\section*{How much of the slurry entering the gap is fresh?}

A ceria slurry is pumped at $Q=100$ mL/min into the bow wave ahead of a wafer. A flow $q$ passes under the wafer. Of this, a fraction $e$ leaves the pad during the turn, with $0\le e<1$, and the rest returns to the bow wave. Slurry counts as used once it has passed under the wafer. The model is steady, with constant density and full mixing in the bow wave; bow-wave overflow leaves the pad for good.

Two quantities are sought: the never-used fraction $f$ of the slurry entering the gap, and the fraction $u$ of the feed that is ever used. The model assumes $e=0.3$.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong.} What the pump delivers must pass under the wafer, so
\begin{equation}
q=Q. \label{slip}
\end{equation}
The bow wave receives $Q$ of fresh and $(1-e)Q$ of used slurry. Hence
\begin{equation}
f_{\rm w}=\frac{Q}{Q+(1-e)Q}=\frac{1}{2-e}=0.588,
\qquad u_{\rm w}=\frac{f_{\rm w}q}{Q}=f_{\rm w}. \label{wrong}
\end{equation}

\subsection*{The symptom}

\emph{Predict: with $q$ and $e$ held fixed, where should $f$ go as $Q$ grows without bound?}

The used return stays at $(1-e)q$ while the fresh feed grows, so $f$ must tend to 1. Equation (\ref{wrong}) stays at $1/(2-e)$, which is below 1.

\emph{Which line is to blame?}

The faulty line is (\ref{slip}). Steady flow makes the feed equal to the total loss from the pad, not to the flow under the wafer. With overflow $s$,
\begin{equation}
Q=eq+s,\qquad s=Q-eq\ge 0. \label{loss}
\end{equation}
The model therefore requires $Q\ge eq$.

\subsection*{The mended derivation}

\emph{Predict the total flow into the bow wave before reading on.}

It is $Q+(1-e)q$. All returning slurry has been used, so full mixing gives
\begin{equation}
f=\frac{Q}{Q+(1-e)q}. \label{fresh}
\end{equation}

\emph{Next, how much never-used slurry enters the gap per unit time?}

The answer is $fq$. Dividing by the feed gives
\begin{equation}
u=\frac{fq}{Q}=\frac{q}{Q+(1-e)q}. \label{used}
\end{equation}
The unused remainder of the feed leaves with the overflow:
\begin{equation}
1-u=\frac{fs}{Q}=\frac{Q-eq}{Q+(1-e)q}.
\end{equation}
At $Q=eq$ the overflow vanishes and $u=1$.

\subsection*{The size of the error}

The flow $q$ needs its own model. Take a stationary wafer represented by a strip of assumed width $w=300$ mm, a smooth pad moving at an assumed speed $U=1$ m/s, and a Newtonian film of assumed thickness $H=0.025$ mm. With no slip and no pressure gradient, the velocity at distance $z$ from the wafer is $Uz/H$, so
\begin{equation}
q=w\int_0^H\frac{Uz}{H}\,dz=\frac{UHw}{2}=225\ \mathrm{mL/min}.
\end{equation}

\emph{This $q$ exceeds $Q$. Does that break conservation?}

No: the flow that leaves the pad during the turn is $eq=67.5$ mL/min, which is below $Q$, and the gap is fed by the mixture of fresh and returned slurry in the bow wave. Equations (\ref{fresh}) and (\ref{used}) give

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\
fresh fraction $f$ & 0.588 & 0.388\\
utilised fraction $u$ & 0.588 & 0.874
\end{tabular}
\end{center}

Relative to the mended values, the slip overstates the fresh fraction by 51.5\,\% and understates the utilisation by 32.7\,\%. These errors belong to the model with its assumed $e$, $w$, $U$ and $H$.

The fractions $f$ and $u$ are plotted against the feed $Q$, from the limit $Q=eq$ upwards, with $e=0.3$ and $q=225$ mL/min held fixed. The mended curves cross the wrong result only at $Q=q$, the one feed at which (\ref{slip}) happens to hold. At smaller feeds the slip overstates $f$ and understates $u$; at larger feeds it does the reverse.

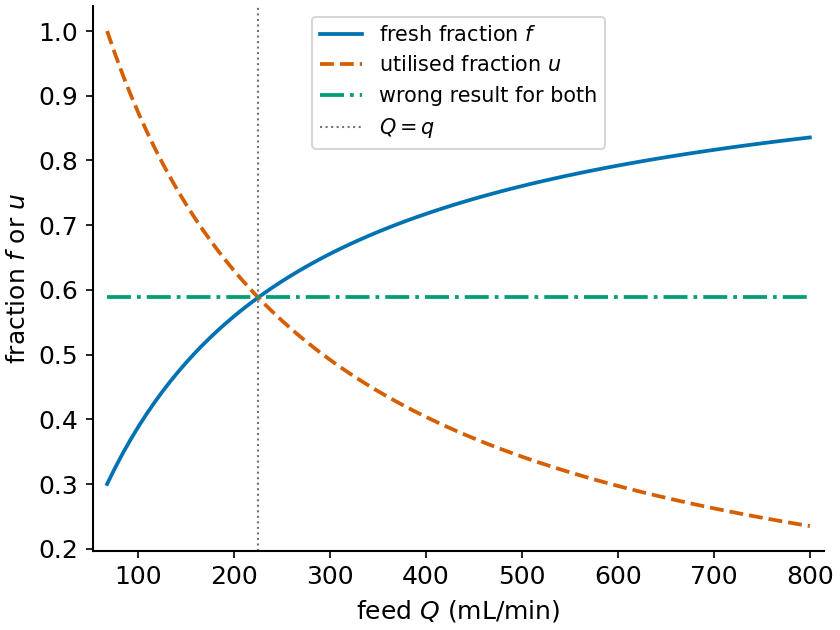

